\section{Growth of the edge peaks in dual-peak cavity filling}

A stamp pressed into a hot thermoplastic film drives resist sideways from under its protrusions into the neighbouring cavities. In a wide cavity the resist arrives at the two side walls and piles up there, so the free surface carries two edge peaks. This section finds the height of one peak under constant influx, and the time after which the two peaks influence each other.

Let $x$ be the distance from the left wall, $h$ the initial uniform film thickness, and $h+u(x,t)$ the thickness at time $t$, with $u(x,0)=0$. The influx $q$ at each wall is a volume per time and per length of wall, so its unit is that of an area per time. Flux in the direction of increasing $x$ counts as positive. The resist has viscosity $\eta$ and surface tension $\gamma$. The results are
\begin{equation}
u(0,t)=\frac{2\,\Gamma(1/4)}{3\pi}\,\frac{q\,t^{3/4}}{B^{1/4}},\qquad B=\frac{\gamma h^3}{3\eta},
\label{eq:peak}
\end{equation}
for a wall whose partner is far away, and
\begin{equation}
\tau=\frac{W^4}{16\pi^4B}
\label{eq:tau}
\end{equation}
for the relaxation time that governs the interaction of peaks at walls a distance $W$ apart. The interaction time thus scales as $W^4/B$, with the coefficient $1/(16\pi^4)$. The numerical factor in \eqref{eq:peak} is 0.7694.

\subsection{The film equation and its wall conditions}

Take a Newtonian film that sticks to the substrate at $z=0$ and has a stress-free surface under constant gas pressure. Surface slopes are small, and lateral lengths are large compared with $h$. The pressure in the film, counted from the gas pressure, is then $p=-\gamma\,\partial_x^2u$, and the lateral velocity $v$ obeys $\eta\,\partial_z^2v=\partial_xp$. With $v=0$ at $z=0$ and $\partial_zv=0$ at the surface,
\begin{equation}
v=\frac{\partial_xp}{\eta}\left(\frac{z^2}{2}-hz\right),\qquad
Q=\int_0^h v\,dz=-\frac{h^3}{3\eta}\,\partial_xp=B\,\partial_x^3u .
\label{eq:flux}
\end{equation}
Here the thickness $h+u$ has been replaced by $h$, which requires $|u|\ll h$. Conservation of volume, $\partial_tu+\partial_xQ=0$, gives
\begin{equation}
\partial_tu+B\,\partial_x^4u=0 .
\label{eq:film}
\end{equation}
At the left wall the surface meets the wall at a right angle and the flux equals the influx:
\begin{equation}
\partial_xu(0,t)=0,\qquad B\,\partial_x^3u(0,t)=q .
\label{eq:wall}
\end{equation}
For a single wall, $u$ and its derivatives vanish as $x\to\infty$. For a cavity, the right wall at $x=W$ has $\partial_xu=0$ and $B\,\partial_x^3u=-q$, because influx there runs towards decreasing $x$.

\subsection{First derivation: Laplace transform in time}

\paragraph{One wall.}
Define $\hat u(x,s)=\int_0^\infty e^{-st}u(x,t)\,dt$ for $s>0$. Since the film starts flat, \eqref{eq:film} becomes an ordinary differential equation,
\begin{equation}
s\,\hat u+B\,\hat u''''=0 .
\label{eq:ode}
\end{equation}
A trial solution $e^{\lambda x}$ requires $\lambda^4=-s/B$. With $\kappa=(s/B)^{1/4}$ and $a=\kappa/\sqrt2$, the four roots are $\pm a\pm ia$. The two with negative real part decay, and they combine to
\begin{equation}
\hat u=e^{-ax}\left(C\cos ax+D\sin ax\right).
\end{equation}
The slope at the wall is $\hat u'(0)=a(D-C)$. It vanishes, so $D=C$. Successive differentiation then gives
\begin{align}
\hat u'&=-2aC\,e^{-ax}\sin ax,\\
\hat u''&=-2a^2C\,e^{-ax}(\cos ax-\sin ax),\\
\hat u'''&=4a^3C\,e^{-ax}\cos ax .
\end{align}
The transform of the constant influx is $q/s$. The flux condition is therefore $4Ba^3C=q/s$, and with $a^3=\kappa^3/(2\sqrt2)$ the wall height is
\begin{equation}
\hat u(0,s)=C=\frac{q}{\sqrt2\,B\,\kappa^3s}
=\frac{q}{\sqrt2\,B^{1/4}}\,s^{-7/4}.
\label{eq:uhat}
\end{equation}
The inverse transform of $s^{-7/4}$ is $t^{3/4}/\Gamma(7/4)$, so
\begin{equation}
u(0,t)=\frac{1}{\sqrt2\,\Gamma(7/4)}\,\frac{q\,t^{3/4}}{B^{1/4}} .
\end{equation}
The recurrence $\Gamma(7/4)=\tfrac34\Gamma(3/4)$ and the reflection formula $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$ turn the prefactor into
\begin{equation}
\frac{4}{3\sqrt2\,\Gamma(3/4)}=\frac{4\,\Gamma(1/4)}{3\sqrt2\,\pi\sqrt2}=\frac{2\,\Gamma(1/4)}{3\pi},
\end{equation}
which is \eqref{eq:peak}. The volume gives a check on the flux condition. The integral of $e^{-ax}(\cos ax+\sin ax)$ over $x>0$ is $1/a$, so $\int_0^\infty\hat u\,dx=C/a=q/(4Ba^4s)=q/s^2$. This is the transform of $qt$, the volume supplied.

\paragraph{Two walls.}
The cavity is symmetric about $x=W/2$. Let $y=x-W/2$, and let $\lambda_1^2=i\kappa^2$ and $\lambda_2^2=-i\kappa^2$. The symmetric solution of \eqref{eq:ode} is
\begin{equation}
\hat u=A_1\cosh\lambda_1y+A_2\cosh\lambda_2y .
\end{equation}
Write $P=A_1\lambda_1\sinh(\lambda_1W/2)$. Zero slope at the wall gives $A_2\lambda_2\sinh(\lambda_2W/2)=-P$. The flux condition at $y=-W/2$ then reads $-(\lambda_1^2-\lambda_2^2)P=q/(Bs)$, hence $P=iq/(2\kappa^2Bs)$. The wall height becomes
\begin{equation}
\hat u(0,s)=\frac{iq}{2\kappa^2Bs}\left[g(i\kappa^2)-g(-i\kappa^2)\right],\qquad
g(\zeta)=\frac{\coth(\sqrt\zeta\,W/2)}{\sqrt\zeta}.
\label{eq:coth}
\end{equation}
The function $g$ does not depend on the sign chosen for $\sqrt\zeta$, and the whole expression is even in $\kappa^2$. It is therefore a single-valued function of $s=B\kappa^4$ whose singularities are poles. For $W\to\infty$ at fixed $s>0$ both hyperbolic cotangents, taken with roots of positive real part, tend to one, and \eqref{eq:coth} returns \eqref{eq:uhat}.

The poles of $g$ lie at $\zeta=-(2\pi m/W)^2$ with integer $m$. Setting $\zeta=\pm i\kappa^2$ and squaring gives
\begin{equation}
s_m=-B\left(\frac{2\pi m}{W}\right)^4,\qquad m=0,1,2,\dots
\label{eq:poles}
\end{equation}
Each pole with $m\ge1$ contributes a term proportional to $e^{s_mt}$ to the wall height. The slowest is $e^{-t/\tau}$ with the $\tau$ of \eqref{eq:tau}. The pole at $s=0$ supplies what remains at late times. From $\coth y=1/y+y/3-y^3/45+\dots$ follows
\begin{equation}
g(\zeta)=\frac{2}{W\zeta}+\frac W6-\frac{W^3\zeta}{360}+\dots,
\end{equation}
and insertion in \eqref{eq:coth} gives the singular part $2q/(Ws^2)+qW^3/(360Bs)$. Hence
\begin{equation}
u(0,t)\to\frac{2qt}{W}+\frac{qW^3}{360B}\qquad(t\gg\tau).
\label{eq:late}
\end{equation}
The first term is the mean rise of a film fed from both sides. The second is the constant excess of the wall height over that mean. The growth as $t^{3/4}$ has given way to linear growth, and $\tau$ is the time constant of the change.

\subsection{Second derivation: reflection and Fourier modes}

\paragraph{One wall.}
Continue the film to negative $x$ by $u(-x,t)=u(x,t)$. Because the slope vanishes at $x=0$, the continued surface has no kink. Its third derivative is odd and jumps from $-q/B$ to $q/B$, so $B\,\partial_x^4u$ on the full line contains the term $2q\,\delta(x)$. Away from the origin \eqref{eq:film} holds as before. Together these statements read
\begin{equation}
\partial_tu+B\,\partial_x^4u=2q\,\delta(x),\qquad -\infty<x<\infty .
\label{eq:source}
\end{equation}
The wall has been replaced by a line source of strength $2q$, half of which feeds each side.

Define $\tilde u(k,t)=\int_{-\infty}^{\infty}e^{-ikx}u\,dx$. Each mode obeys $\partial_t\tilde u+Bk^4\tilde u=2q$ and starts from zero, so
\begin{equation}
\tilde u(k,t)=2q\,\frac{1-e^{-Bk^4t}}{Bk^4}.
\end{equation}
The inverse transform has the factor $1/(2\pi)$. Since $\tilde u$ is even in $k$,
\begin{equation}
u(x,t)=\frac{2q}{\pi}\int_0^\infty\cos(kx)\,\frac{1-e^{-Bk^4t}}{Bk^4}\,dk .
\label{eq:profile}
\end{equation}
The weight multiplying the cosine is positive for every $k>0$. Therefore $u(x,t)<u(0,t)$ for $x\neq0$, and the maximum of the profile sits at the wall.

At $x=0$ introduce $\ell=(Bt)^{1/4}$ and $k=y/\ell$. Then
\begin{equation}
u(0,t)=\frac{2}{\pi}\,\frac{qt}{\ell}\,J,\qquad
J=\int_0^\infty\frac{1-e^{-y^4}}{y^4}\,dy .
\end{equation}
Integrate by parts, with $-1/(3y^3)$ as the antiderivative of $1/y^4$. The boundary term $-(1-e^{-y^4})/(3y^3)$ vanishes at both ends: it behaves as $-y/3$ for small $y$ and as $-1/(3y^3)$ for large $y$. The remaining integral is
\begin{equation}
J=\frac43\int_0^\infty e^{-y^4}dy=\frac43\,\Gamma(5/4)=\frac{\Gamma(1/4)}{3},
\end{equation}
where the substitution $w=y^4$ gives the gamma function. Since $qt/\ell=q\,t^{3/4}B^{-1/4}$, the result is again \eqref{eq:peak}.

\paragraph{Two walls.}
Reflection at $x=0$, together with the symmetry about $x=W/2$, continues the cavity profile to a function of period $W$. One period contains one source $2q\,\delta(x)$. Expand
\begin{equation}
u(x,t)=b_0(t)+\sum_{m=1}^\infty b_m(t)\cos k_mx,\qquad k_m=\frac{2\pi m}{W}.
\end{equation}
Projection of the source on the modes gives $\dot b_0=2q/W$ and $\dot b_m+Bk_m^4b_m=4q/W$. With zero initial values,
\begin{equation}
u(x,t)=\frac{2qt}{W}+\frac{4q}{W}\sum_{m=1}^\infty\cos(k_mx)\,\frac{1-e^{-Bk_m^4t}}{Bk_m^4}.
\label{eq:series}
\end{equation}
The coefficients of the cosines are positive, and all cosines equal one together at $x=0$ and $x=W$ and nowhere between. The surface thus has two equal highest points, one at each wall. The first mode relaxes at the rate $Bk_1^4=1/\tau$, which is \eqref{eq:tau}. With $\sum m^{-4}=\pi^4/90$, the late wall height agrees with \eqref{eq:late}.

The series also gives the height of the walls above the middle. At $x=W/2$ the cosine is $(-1)^m$, so odd modes alone contribute to the difference. Each contribution increases with time, and the sum tends to
\begin{equation}
u(0,t)-u(W/2,t)\to\frac{8q}{WB}\sum_{m\ \mathrm{odd}}\frac{1}{k_m^4}
=\frac{qW^3}{2\pi^4B}\,\frac{\pi^4}{96}=\frac{qW^3}{192B}.
\label{eq:dip}
\end{equation}
Under constant influx the linear model keeps two edge peaks at all times, while their height above the middle saturates.

\subsection{When the second wall matters}

Let $\theta=t/\tau$. Division of the wall height in \eqref{eq:series} by the single-wall law \eqref{eq:peak} leaves a function of $\theta$ alone:
\begin{equation}
\rho(\theta)=\frac{3}{4\,\Gamma(1/4)\,\theta^{3/4}}
\left[2\theta+4\sum_{m=1}^\infty\frac{1-e^{-m^4\theta}}{m^4}\right].
\label{eq:rho}
\end{equation}
Its values are
\begin{center}
\begin{tabular}{cc}
\hline
$t/\tau$ & $\rho$\\
\hline
$1/4$ & 1.000\\
$1/2$ & 1.010\\
$1$ & 1.005\\
$4$ & 0.8964\\
$16$ & 0.9394\\
$64$ & 1.210\\
\hline
\end{tabular}
\end{center}
The ratio is above one at $t=\tau$, below one at $4\tau$ and above one again at $64\tau$. The second wall can therefore raise or lower the first peak. Since $\rho$ is continuous, it passes through one between these times, so agreement with \eqref{eq:peak} at a single late moment does not show that the peaks are independent.

Division of the wall height in \eqref{eq:series} by the single-wall law \eqref{eq:peak} gives the ratio $\rho$, plotted here against $t/\tau$ for equal constant influx at both walls. The curve starts close to one, rises slightly above it and then falls to a minimum of 0.88 near $t/\tau=$ 6.4. It then crosses one a second time and keeps rising, as the linear growth of \eqref{eq:late} outruns the power $3/4$.

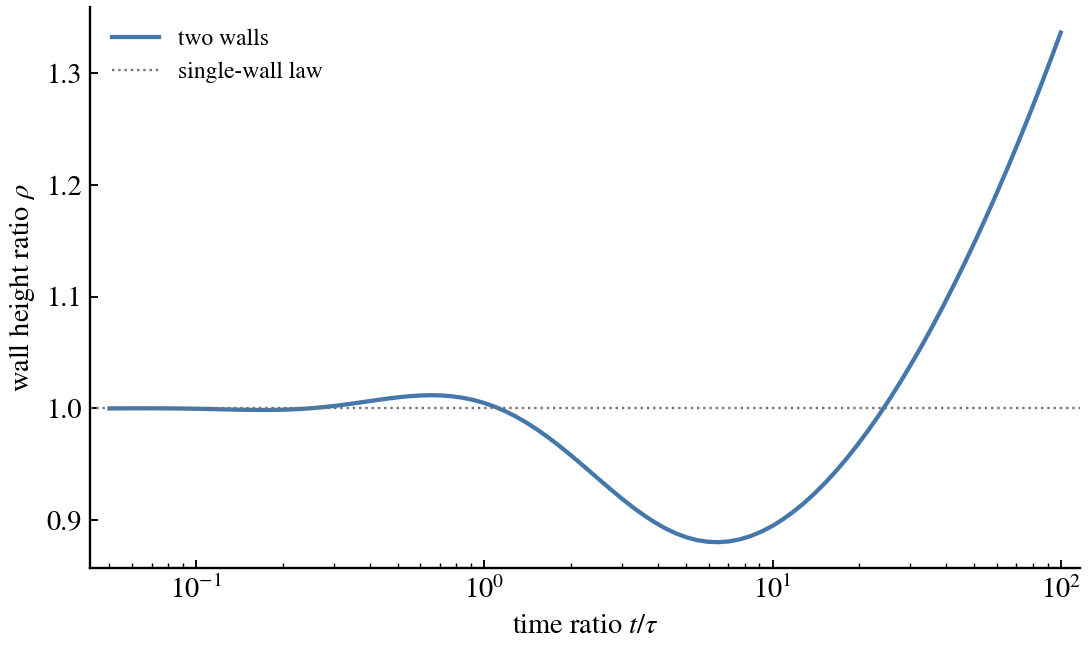

\subsection{What each route assumes}

Both routes start from \eqref{eq:film} and \eqref{eq:wall} and share their premises:
\begin{itemize}
\item The resist is Newtonian with constant $\eta$ and $\gamma$. It sticks to the substrate, its surface is free of shear stress, and capillary pressure alone drives the flow in the cavity.
\item Height changes obey $|u|\ll h$ and slopes are small, so that $B$ is constant and the curvature is $\partial_x^2u$.
\item The lateral scale $\ell=(Bt)^{1/4}$ is large compared with $h$. This is the condition $t\gg h^4/B=3\eta h/\gamma$.
\item The film starts flat, is uniform along the walls, and receives a constant $q$ at the wall position itself. Drag on the side wall is left out.
\end{itemize}

\emph{The Laplace route} assumes in addition that the height has a transform in time and, for one wall, that the disturbance decays far from it. This decay selects two of the four roots. The zero slope enters as an algebraic condition on $C$ and $D$, so the same solution can accept a prescribed nonzero slope. For two walls, equal influxes permit the symmetric solution, and the late behaviour follows from the poles.

\emph{The Fourier route} assumes that the film can be reflected without a kink. It therefore uses the zero slope at the outset: a nonzero slope would make $\partial_xu$ jump and add a further singular source to \eqref{eq:source}. It also uses linear superposition of spatial modes, with decay at infinity for one wall and equal influxes for the period $W$ of the cavity.

A constant influx is needed for the power $3/4$, but neither method depends on it. For a varying $q(t)$, \eqref{eq:uhat} has $\hat q(s)$ in place of $q/s$, and the convolution theorem gives
\begin{equation}
u(0,t)=\frac{\Gamma(1/4)}{2\pi B^{1/4}}\int_0^t\frac{q(t')}{(t-t')^{1/4}}\,dt' .
\label{eq:duhamel}
\end{equation}
For constant $q$ the integral is $\tfrac43q\,t^{3/4}$, which restores \eqref{eq:peak}.

\subsection{A model resist in a wide cavity}

Consider a cavity of width $W=$ 10 $\mu$m and a model low-viscosity thermoplastic resist. Its assumed parameters are a thickness of 200 nm, a surface tension of 0.03 N/m, a viscosity of 100 Pa\,s and an influx of 0.005 $\mu$m$^2$/s at each wall. The numbers below belong to this model.

The film coefficient is $B=$ 0.800 $\mu$m$^4$/s, and \eqref{eq:tau} gives $\tau=$ 8.02 s. At $t=$ 2 s the time ratio is $t/\tau=$ 0.249. The single-wall law gives a peak height of 6.84 nm, and the ratio \eqref{eq:rho} differs from one by less than one part in a thousand. The lateral scale is $\ell=$ 1.12 $\mu$m. The peak is lower than one twentieth of the film thickness, and $(h/\ell)^2$ is below one twentieth. The time $3\eta h/\gamma$ is 2 ms, less than a hundredth of $t$. If the influx continues, the height of the walls above the middle tends to 32.6 nm by \eqref{eq:dip}.

The dependence on the process parameters follows by inserting $B$ in \eqref{eq:peak}:
\begin{equation}
u(0,t)=\frac{2\,\Gamma(1/4)}{3\pi}\,q\,t^{3/4}\left(\frac{3\eta}{\gamma h^3}\right)^{1/4}.
\end{equation}
At fixed $q$ and $t$, a viscosity 16 times smaller halves the peak, provided that $t$ is short enough for the single-wall law at both viscosities. At a fixed supplied volume $V=qt$ per length of wall, the height is proportional to $V/(Bt)^{1/4}$. Supplying the same volume over a time 16 times longer also halves the peak, provided that both times are short enough for the single-wall law.